SIGMA MARGIN REQUIRED BY MANY FEATURES

1. Claim and conventions

N contacts on a wafer, one critical edge each. The edge of contact i is displaced by x_i towards its neighbour. The contact fails when x_i > M, where M is the margin. Displacements away from the neighbour do no harm: the failure is one-sided.

Model of the displacement: x = a + b, with a from overlay and b from local edge placement. Both are Gaussian with mean zero and independent of each other, so x is Gaussian with mean zero and variance σ² = σ_a² + σ_b². Every contact has the same σ.

Notation:
 k = M/σ, the margin in sigmas
 φ(z) = exp(−z²/2)/√(2π)
 Q(k) = ∫ from k to ∞ of φ(z) dz, the failure probability of one contact
 ln = natural logarithm
 L = ln(N/r)
 ℓ = ln(4πL)

The expected number of failures is a sum of N equal probabilities, N Q(k). Expectation is linear, so this holds even if the contacts share an overlay error; the mean is then taken over wafers as well as over contacts.

Requirement: N Q(k) = r, or

 Q(k) = e^(−L). (1)

Q falls continuously and strictly from 1 to 0 as k runs from −∞ to ∞. Hence (1) has one root k* for 0 < r < N, and k* > 0 for r < N/2.

Claim. For r ≪ N, that is L → ∞,

 k*² = 2L − ln(4πL) + δ, with δ → 0. (2)

The margin rule is therefore

 k₀ = √(2L − ln(4πL)). (3)

The radicand of (3) has slope 2 − 1/L, so it grows for L > 1/2. At L = 2 it is 4 − ln(8π) > 0. So k₀ is real for L ≥ 2.

2. Route A: integration by parts and a trial margin

Plan: bound the tail, insert k₀, show that the count is right, then turn the count error into a margin error.

A1. Bounds on the tail.

The Gaussian obeys φ′(z) = −zφ(z), so zφ(z) integrates to −φ(z). For k > 0 write φ = (1/z)(zφ) and integrate by parts:

 Q(k) = φ(k)/k − ∫ from k to ∞ of φ(z)/z² dz. (4)

The same step on the remaining integral, with φ/z² = (1/z³)(zφ), gives

 ∫ from k to ∞ of φ/z² dz = φ(k)/k³ − 3 ∫ from k to ∞ of φ/z⁴ dz. (5)

The integral in (4) is positive, and by (5) it is smaller than φ(k)/k³. Therefore

 (φ(k)/k)(1 − 1/k²) < Q(k) < φ(k)/k. (6)

A2. Insert the trial margin.

With k₀² = 2L − ℓ,

 exp(−k₀²/2) = e^(−L) e^(ℓ/2) = e^(−L) √(4πL).

Divide by k₀√(2π):

 φ(k₀)/k₀ = e^(−L) √(2L)/k₀ = e^(−L) B, B = 1/√(1 − ℓ/(2L)). (7)

Multiply (6) by N at k = k₀ and use N e^(−L) = r:

 r B (1 − 1/k₀²) < N Q(k₀) < r B. (8)

As L → ∞, ℓ/L → 0 and k₀ → ∞. Both outer members of (8) tend to r, so

 N Q(k₀)/r → 1. (9)

The trial margin gives the required count in the limit.

A3. From count to margin.

Let y = k² and G(y) = −ln Q(√y). By the chain rule

 G′(y) = φ(√y)/(2√y Q(√y)).

The upper bound in (6) says φ(k)/(k Q(k)) > 1. Hence

 G′(y) > 1/2 for y > 0. (10)

By (1), G(k*²) = L. Also

 L − G(k₀²) = L + ln Q(k₀) = ln(N Q(k₀)/r).

The mean value theorem between k₀² and k*², with (10), gives

 |k*² − k₀²| ≤ 2 |ln(N Q(k₀)/r)|. (11)

The right side tends to zero by (9). So δ = k*² − k₀² → 0, which is (2). The margin itself follows from

 k* − k₀ = δ/(k* + k₀) → 0.

A4. Error bar at finite L.

Suppose B(1 − 1/k₀²) > 1. Then (8) gives N Q(k₀) > r: the trial margin is slightly short, and k* > k₀. Combining (8) with (11),

 0 < k*² − k₀² < 2 ln B = −ln(1 − ℓ/(2L)). (12)

This bar is computed from L alone.

3. Route B: a rotation in the plane and the Lambert function

Plan: obtain the tail from a two-dimensional integral, convert (1) into an equation of the form y e^y = X, then expand its solution. No result of Route A is used.

B1. The tail as an angular integral.

Let z be the scaled displacement x/σ. Add an auxiliary variable u, Gaussian with mean zero and variance 1, independent of z. It leaves the probability of z > k unchanged. The joint density is exp(−ρ²/2)/(2π), with ρ² = z² + u², and depends on the radius alone.

Let θ be the angle from the z axis, so z = ρ cos θ. For k > 0 the failure region is ρ > k/cos θ with −π/2 < θ < π/2. The radial integral is elementary:

 ∫ from k/cos θ to ∞ of ρ exp(−ρ²/2) dρ = exp(−k²/(2 cos²θ)).

The two halves of the angular range contribute equally, hence

 Q(k) = (1/π) ∫ from 0 to π/2 of exp(−k²/(2 cos²θ)) dθ. (13)

B2. Extract the exponential.

Set tan θ = s/k. Then 1/cos²θ = 1 + s²/k² and dθ = (ds/k)/(1 + s²/k²). Equation (13) becomes

 Q(k) = exp(−k²/2) C(k)/(k√(2π)), (14)

 C(k) = √(2/π) ∫ from 0 to ∞ of exp(−s²/2)/(1 + s²/k²) ds. (15)

The weight √(2/π) exp(−s²/2) on s > 0 has total 1, mean square 1 and mean fourth power 3. For v > 0,

 1 − v < 1/(1 + v) < 1 − v + v².

Average this with v = s²/k²:

 1 − 1/k² < C(k) < 1 − 1/k² + 3/k⁴. (16)

So C(k) → 1 as k → ∞.

B3. Turn the requirement into a Lambert equation.

Insert (14) into (1), square, and put y = k*²:

 y e^y = X, X = C(k*)² e^(2L)/(2π). (17)

The function y e^y increases for y > 0, so y = W(X), where W is the Lambert function on positive arguments. Equation (17) is an identity satisfied by the root; C(k*) still depends on that root. Replacing C by 1 gives the closed approximation y ≈ W(e^(2L)/(2π)).

B4. Expand for large L.

As L → ∞, Q(k*) = e^(−L) → 0, so k* → ∞ and C(k*) → 1. The logarithm of (17) is

 y + ln y = 2L − ln(2π) + 2 ln C(k*). (18)

Divide by y. Since (ln y)/y → 0, the left side tends to 1. On the right the constant and the C term vanish after division, so 2L/y → 1. Therefore

 ln y = ln(2L) + ln(y/(2L)) = ln(2L) + o(1).

Put this back into (18):

 y = 2L − ln(2π) − ln(2L) + o(1) = 2L − ln(4πL) + o(1).

This is (2) again.

B5. The next term.

Subtract 2L − ℓ from y in (18), without approximation:

 δ = −ln(y/(2L)) + 2 ln C(k*), y/(2L) = 1 − (ℓ − δ)/(2L). (19)

The first term is ℓ/(2L) + O(ℓ²/L²). By (16) the second is −2/y + O(1/y²) = −1/L + O(ℓ/L²). Their sum is

 δ = (ℓ − 2)/(2L) + O(ℓ²/L²). (20)

Thus the refined rule is

 k₁ = √(2L − ℓ + (ℓ − 2)/(2L)). (21)

Check far out: at L = 600, the numerical root of (1) gives δ = 0.005787, and the first term of (20) gives 0.005773.

4. Why the second logarithm belongs in the rule

Drop it and use k = √(2L). The change of margin is

 √(2L) − k₀ = ℓ/(√(2L) + k₀),

which tends to zero. The count behaves differently. From (14),

 N Q(√(2L)) = r C(√(2L))/√(4πL). (22)

The ratio to r tends to zero instead of 1. The term ln(4πL) in k² is what restores the count. A vanishing error in k is thus a weaker condition than a correct number of failures. The error in k² has to vanish too.

The count for k = √(2L) stays far below the requirement and falls further as N grows, whereas the count for k₀ lies slightly above the requirement and approaches it. The curves show the ratio N Q(k)/r for the two margins against the number of contacts N, with r = 1 held fixed.

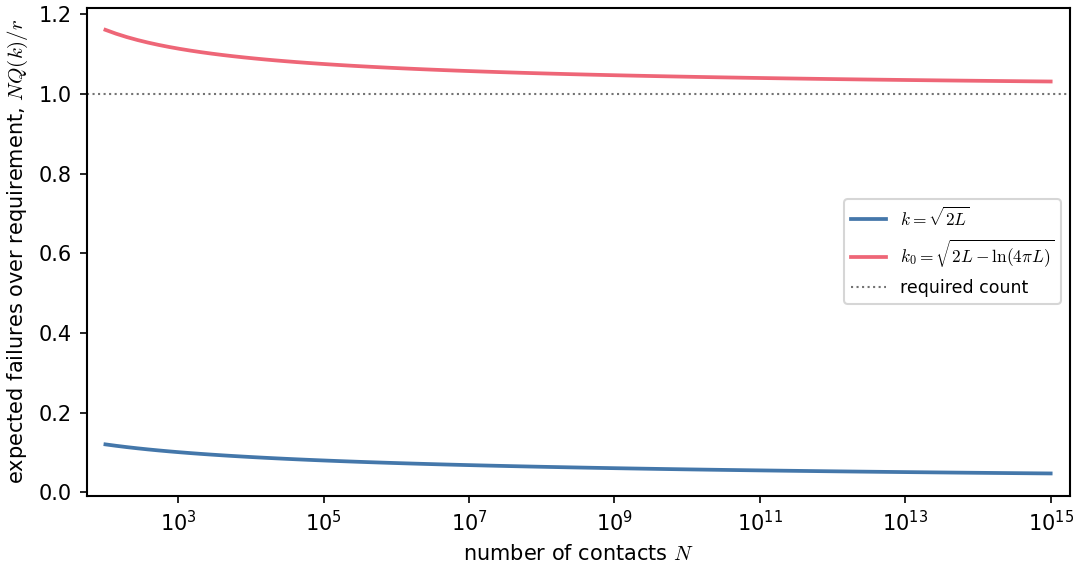

5. One trillion contacts, r = 1

Inputs: N = 10¹², r = 1. Then L = 27.631 and ℓ = 5.850.

Rule; margin k; expected failures N Q(k)
 √(2L); 7.4338; 0.0527
 k₀ from (3); 7.0294; 1.037
 k₁ from (21); 7.0343; 1.001
 numerical root k* of (1); 7.0345; 1.000

Here B(1 − 1/k₀²) = 1.036 exceeds 1, so (12) applies. It confines k*² − k₀² between 0 and 0.112; the numerical value is 0.0719.

In length units, take assumed standard deviations σ_a = 0.6 nm for overlay and σ_b = 0.8 nm for local placement. They combine to σ = 1.00 nm. Rule (3) then gives M = k₀σ = 7.029 nm on the critical side. A known mean shift μ towards the neighbour adds linearly: M = μ + kσ.

More contacts. Differentiate (1) to get dk*/dL = Q(k*)/φ(k*), which is below 1/k* by (14), because C < 1. Ten times as many contacts at the same r raise L by ln 10. Since k* grows with L, the added margin is less than (ln 10)/k*. Numerically k* rises by 0.314, against the bound 0.327.

Wider distribution. Hold M fixed and let σ grow. Since k = M/σ,

 d ln(N Q)/d ln σ = kφ(k)/Q(k) = k²/C(k) > k². (23)

Start from k* and raise σ by 1 percent. The expected count goes from 1 to 1.64. The margin changes slowly with the number of contacts, whereas the count changes steeply with σ.

Failure on both sides. If x < −M also causes failure, the two events exclude each other for M > 0 and have equal probability. The requirement becomes 2N Q(k) = r. Replace L by L + ln 2 in (3), which gives k₀ = 7.1256.

Meaning of r = 1. It fixes a mean count, not a wafer free of failures. If the failures are independent, the probability of none is (1 − r/N)^N. This tends to e^(−r) for N → ∞ at fixed r, which is 0.368 here.

6. What each route assumes

Shared premises
 • Each displacement is Gaussian out to the margin, with mean zero and the same known σ.
 • Failure is one-sided and occurs at a fixed threshold M.
 • r is the expected number of failures, so independence between contacts is not needed.
 • r ≪ N, in the sense L → ∞. At finite L the rule carries the error δ.

If σ differs between contacts, the starting equation becomes Σ Q(M/σ_i) = r, and neither derivation applies with a single k.

Route A
 • k > 0 and φ′ = −zφ, which drive the integration by parts.
 • L large enough that k₀ is real and positive; k₀ > 1 makes the lower bound in (8) positive.
 • The slope bound (10), which converts a small relative error of the count into a small error of k².
 • For the one-signed error bar (12), the further condition B(1 − 1/k₀²) > 1, checked from L.

It needs neither the auxiliary variable nor the Lambert function. The form of k₀ is proposed first and then proved.

Route B
 • k > 0 and an independent auxiliary Gaussian of equal variance. The auxiliary variable is a mathematical device and adds no physical error source.
 • Rotational symmetry of the joint density, which gives the angular integral (13).
 • k* → ∞, which follows from (1) and makes C(k*) → 1.
 • y e^y increasing for y > 0, which makes the inversion (17) unique.

It needs no trial margin. The two terms 2L and −ln(4πL) emerge from the expansion, and the same equation supplies the next term (20).

The routes share the requirement N Q(k) = r and the Gaussian premise. Their agreement therefore checks the algebra of the tail and of its inversion; it does not test whether the displacements are Gaussian at k₀ sigmas.